# A voltage-pulsed microbolometer heats itself: what happens if I change the bias, the pulse or the pixel?

## Question

I am modelling an amorphous silicon microbolometer pixel that is read out with a constant-voltage pulse of length $\tau=$ 20 µs. I take its resistance to be $R=R_0e^{-b\theta}$, where $\theta$ is the temperature above that of the substrate and $b$ is 3 percent per kelvin. For the rest I assume round model values: a resistance $R_0=$ 100 kΩ, a heat capacity $C=$ 0.2 nJ/K and a bias $V=$ 3 V.

The current warms the pixel, the resistance drops, and the current grows. How long does this feedback take to run away? And how do the runaway time, the temperature rise and the charge delivered to the readout respond to each of these changes, taken separately?

1. Raise the voltage by 10 percent, or double it.
2. Double the pulse length.
3. Halve the heat capacity.
4. Raise $b$ to 4 percent per kelvin at the same $R_0$.
5. Start the pulse with the pixel 10 K warmer.
6. Double the voltage and cut the pulse to a quarter of its length.

I would also like to know what becomes of the rise and the runaway if I add a series resistor, or if I include heat loss through the support legs, for which I assume a conductance $G=$ 20 nW/K. Can the sign and rough size of each effect be seen before calculating it?

## Answer

Your six changes act on the feedback through one number, the ratio of the pulse length to the runaway time $t_*=R_0C/(bV^2)$. Once we know how steeply the temperature rise depends on that ratio, each change can be predicted by counting powers.

### The unchanged pixel

The premises are these. The pixel has a single temperature, which starts at $\theta=0$. The quantities $C$ and $b>0$ are constant, and the exponential resistance law holds at every temperature reached. The full voltage $V$ lies across the pixel. During the pulse no heat leaves and no radiation is absorbed. All numbers below belong to this model pixel with your assumed values.

The heat balance is

$$C\frac{d\theta}{dt}=\frac{V^2}{R_0}\,e^{b\theta}. \tag{1}$$

Multiplying by $-be^{-b\theta}/C$ makes the left side a total derivative and the right side a constant:

$$\frac{d}{dt}e^{-b\theta}=-\frac{bV^2}{R_0C}\equiv-\frac1{t_*}.$$

The resistance therefore falls linearly in time, $R=R_0(1-t/t_*)$, and

$$\theta(t)=-\frac1b\ln\left(1-\frac{t}{t_*}\right),\qquad t_*=\frac{R_0C}{bV^2}. \tag{2}$$

The temperature diverges at $t_*$, when the model resistance reaches zero. This time is finite because each rise of $1/b$ multiplies the power by $e$. Each such step takes $1/e$ as long as the one before, and the durations form a convergent geometric series.

For a pulse that ends before $t_*$, define

$$x=\frac{\tau}{t_*}=\frac{bV^2\tau}{R_0C},\qquad L(x)=-\ln(1-x).$$

Let $\theta_p$ be the rise during the pulse and $Q$ the charge that has passed. The electrical energy $VQ$ is all stored as heat, so

$$\theta_p=\frac{L(x)}{b}=\theta_{\rm lin}\,\frac{L(x)}{x},\qquad Q=\frac{C\theta_p}{V}. \tag{3}$$

Here $\theta_{\rm lin}=V^2\tau/(R_0C)$ is the rise that a fixed resistor $R_0$ would produce, and the factor $L/x$ contains the feedback.

Your pixel has $t_*=$ 74.1 µs and $x=$ 0.270. The feedback lifts the rise from $\theta_{\rm lin}=$ 9.00 K to $\theta_p=$ 10.49 K, and the charge is $Q=$ 0.699 nC.

### A rule for predicting the changes

The steepness of $L$ is measured by its logarithmic slope,

$$A=\frac{d\ln L}{d\ln x}=\frac{x}{(1-x)L(x)}.$$

Since $L=\sum_{n\ge1}x^n/n$, the positive weights $w_n=x^n/(nL)$ sum to one, and $A=\sum_n nw_n$ is the mean of $n$. Hence $A>1$. For your pixel $A=$ 1.175. Differentiating the logarithm of (3) gives the response to small changes:

$$d\ln\theta_p=A\,(2\,d\ln V+d\ln\tau-d\ln R_0-d\ln C)+(A-1)\,d\ln b. \tag{4}$$

For finite changes, note that $dw_n/d\ln x=(n-A)w_n$. It follows that $dA/d\ln x=\sum_n n^2w_n-A^2$, which is a variance and is positive. Thus $\ln L$ is a convex function of $\ln x$ and lies above its tangent.

Let primes mark the values after a change that multiplies $x$ by $k$. Provided $kx<1$,

$$\theta_p'=\frac{L(kx)}{b'}\;\ge\;\frac{b}{b'}\,k^A\,\theta_p, \tag{5}$$

with equality at $k=1$. The power law on the right is our estimate. It is a lower bound on the new rise, and through $Q=C\theta_p/V$ it also bounds the new charge from below.

The factor $k$ is varied in the plot, with $b$ fixed and $x=$ 0.270, to compare the full rise with the estimate (5) and with the rise of a fixed resistor. The estimate touches the full result at $k=1$ and is still close below it at $k=2$. For larger $k$ the gap widens rapidly, because the full rise diverges at $k=1/x=$ 3.70, just beyond the right edge, while the power law stays finite.

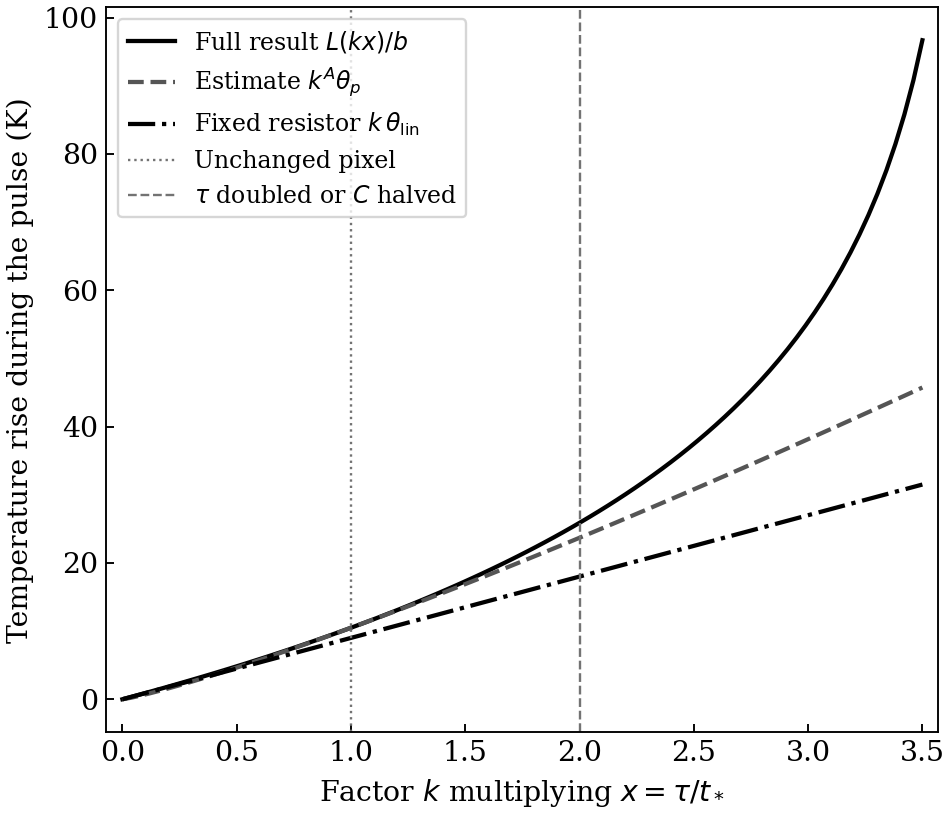

### The six changes by reasoning

**1. Higher voltage.** The power at each temperature scales as $V^2$, so the pixel heats faster and runs away sooner. Your increase gives $k=$ 1.21 and shortens $t_*$ by 17.4 percent. A fixed resistor would show a rise larger by 21.0 percent; with feedback, (5) predicts at least 25.1 percent. The charge grows locally as $V^{2A-1}$, with an exponent of 1.35, so it is more than proportional to the voltage.

Doubling the voltage gives $k=4$ and $kx=$ 1.08, which exceeds one. The solution then diverges at 18.5 µs, before the pulse ends. The boundary $t_*=\tau$ lies at a bias of $V/\sqrt{x}=$ 5.77 V.

**2. Longer pulse.** The runaway time does not contain $\tau$ and stays as it was. The second half of the doubled pulse acts on a warmer pixel with a lower resistance, so it deposits more energy than the first half. Both the rise and the charge must more than double. With $k=2$, the predicted factor is at least $2^A=$ 2.26.

**3. Half the heat capacity.** Equation (1) contains time and heat capacity in the combination $t/C$. Halving $C$ therefore halves $t_*$ and gives the same rise as doubling the pulse. The charge behaves differently. A fixed resistor would pass the same charge whatever its heat capacity, so the whole effect comes from the feedback: the hotter pixel conducts better. The charge grows by a factor of at least $2^{A-1}=$ 1.13.

**4. Larger temperature coefficient.** The feedback is stronger, and $t_*\propto1/b$ falls by 25.0 percent. The initial power is unchanged, however, and so is $\theta_{\rm lin}$. The coefficient acts through the factor $L/x$, which is why it carries the exponent $A-1$ in (4). We predict a rise larger by at least 5.2 percent, and the same relative gain in charge.

**5. Warmer start.** An initial offset $\delta$ replaces $R_0$ by $R_0e^{-b\delta}$, with $\theta_p$ now counted from the new starting temperature. The lower resistance draws more power, and $k=e^{b\delta}=$ 1.35. The runaway time falls by 25.9 percent, while the rise and the charge grow by at least 42.3 percent.

The same substitution gives the response to an infrared scene that has warmed the pixel by a small $\delta$ before the pulse. The final temperature above the substrate is $\theta_f=\delta+L(xe^{b\delta})/b$, and the charge is $CL(xe^{b\delta})/(bV)$. At $\delta=0$ their derivatives are

$$\frac{d\theta_f}{d\delta}=\frac1{1-x},\qquad \frac{dQ}{d\delta}=\frac{bV\tau}{R_0}\,\frac1{1-x}.$$

Without self-heating the charge would be $V\tau e^{b\delta}/R_0$, with slope $bV\tau/R_0$. The feedback thus amplifies both the temperature offset and the charge signal by $1/(1-x)=$ 1.37. The charge signal is 24.7 pC per kelvin of offset.

**6. Twice the voltage for a quarter of the time.** The product $V^2\tau$ is fixed, so $k=1$. The pulse and the runaway time shrink together, and the rise is unchanged. The same energy is now delivered at twice the voltage, which takes half the charge.

### The six changes by calculation

The estimate in the table is the right side of (5). The runaway time, the calculated rise and the charge follow from (2) and (3) with the changed parameters.

| Change | $k$ | $t_*$ (µs) | Estimated rise (K) | Calculated rise (K) | $Q$ (nC) |
|---|---|---|---|---|---|
| None | 1 | 74.1 | 10.49 | 10.49 | 0.699 |
| 1. $V$ up 10 percent | 1.21 | 61.2 | 13.12 | 13.19 | 0.799 |
| 2. $\tau$ doubled | 2 | 74.1 | 23.69 | 25.88 | 1.726 |
| 3. $C$ halved | 2 | 37.0 | 23.69 | 25.88 | 0.863 |
| 4. $b$ raised | 1.33 | 55.6 | 11.03 | 11.16 | 0.744 |
| 5. Warmer start | 1.35 | 54.9 | 14.92 | 15.11 | 1.007 |
| 6. $V$ doubled, $\tau$ quartered | 1 | 18.5 | 10.49 | 10.49 | 0.350 |

Every sign agrees with the reasoning, and no calculated rise falls below its estimate. The gap is widest for $k=2$, where the calculated rise exceeds the estimate by 9.3 percent.

Rows 4 and 5 have nearly the same runaway time, yet their rises grow by 6.4 and 44.0 percent respectively. A larger $b$ increases $x$ but also lowers the temperature scale $1/b$, whereas a warmer start increases $x$ at a fixed scale.

### Adding a series resistor

Put a fixed resistor $\rho R_0$ in series, thermally isolated from the pixel. Raise the supply to $(1+\rho)V$, so that the pixel starts with the same power as before.

*Reasoning.* As the pixel resistance falls, its share of the supply voltage falls too. At every $\theta>0$ it receives less power than at constant voltage, so the rise must be smaller.

In the variables $u=b\theta$ and $s=t/t_*$, the voltage divider turns (1) into

$$\frac{du}{ds}=\frac{(1+\rho)^2e^{-u}}{(e^{-u}+\rho)^2}=1+\frac{1-\rho}{1+\rho}\,u+O(u^2).$$

The initial feedback is positive for $\rho<1$, vanishes at $\rho=1$ and is negative for $\rho>1$. Inserting $u\approx s$ on the right and integrating up to $s=x$ gives the estimate

$$\theta_p\approx\theta_{\rm lin}\left(1+\frac{1-\rho}{1+\rho}\,\frac x2\right). \tag{6}$$

*Calculation.* Separating the variables in the full equation gives

$$s=\frac{1-e^{-u}+2\rho u+\rho^2(e^u-1)}{(1+\rho)^2}. \tag{7}$$

For any $\rho>0$ the right side grows without limit as $u\to\infty$. The temperature is therefore finite at every finite time, and the divergence is gone. The limit $\rho\to\infty$ is a constant-current drive, for which $s=e^u-1$ and $\theta_p=\ln(1+x)/b$. Solving (7) at $s=x$ gives:

| $\rho$ | Estimate (6) (K) | Calculated rise (K) |
|---|---|---|
| 0, constant voltage | 10.21 | 10.49 |
| 1/4 | 9.73 | 9.77 |
| 1 | 9.00 | 8.95 |
| $\infty$, constant current | 7.79 | 7.97 |

At $\rho=1$ the rise is slightly below $\theta_{\rm lin}$. There $du/ds=1/\cosh^2(u/2)$, so the pixel starts at its maximum power and receives less as it warms.

### Adding the heat loss

Return to constant voltage, hold the substrate at a fixed temperature, and subtract $G\theta$ from the right side of (1).

*Reasoning.* The legs remove heat at every $\theta>0$, so the rise is smaller and the runaway comes later. The thermal time constant is $C/G=$ 10 ms. If we treat the temperature as a linear ramp, the heat lost during the pulse is $G\theta_p\tau/2$. The rise should then fall by the fraction $G\tau/(2C)$, which amounts to 10.5 mK.

*Calculation.* The scaled equation is

$$\frac{du}{ds}=e^u-\varepsilon u,\qquad \varepsilon=\frac{Gt_*}{C}=\frac{GR_0}{bV^2},$$

with $\varepsilon=$ 0.00741 for your pixel. Since $ue^{-u}\le1/e$, the reciprocal of the right side can be expanded as a geometric series in $\varepsilon ue^{-u}$ whenever $\varepsilon<e$. Integrating term by term gives the new runaway time $t_G$:

$$\frac{t_G}{t_*}=\int_0^\infty\frac{du}{e^u-\varepsilon u}=\sum_{n=0}^\infty\frac{n!\,\varepsilon^n}{(n+1)^{n+1}}=1+\frac\varepsilon4+\frac{2\varepsilon^2}{27}+\dots$$

The runaway is delayed by 0.137 µs, or 0.186 percent.

Stopping the same integral at a finite $u$ gives, to first order in $\varepsilon$,

$$s=1-e^{-u}+\frac\varepsilon4\left[1-(1+2u)e^{-2u}\right].$$

Set $s=x$ and $u=L+b\,\Delta\theta_p$, and keep the first order again:

$$\Delta\theta_p=-\frac{\varepsilon}{4b}\left[e^{L}-(1+2L)e^{-L}\right].$$

The rise falls by 11.1 mK, within a tenth of the ramp estimate.

To stop the runaway altogether, the legs must make $\varepsilon\ge e$. Then $e^u-\varepsilon u$ has a zero at some $u\le1$, which a solution starting from $u=0$ cannot pass. In terms of the bias this condition is

$$V\le V_c=\sqrt{\frac{GR_0}{e\,b}},$$

and $V_c=$ 0.157 V for the model pixel. Your bias is 19.2 times this threshold, so the temperature would diverge if the voltage stayed on. It remains finite because the pulse ends after 27 percent of the runaway time.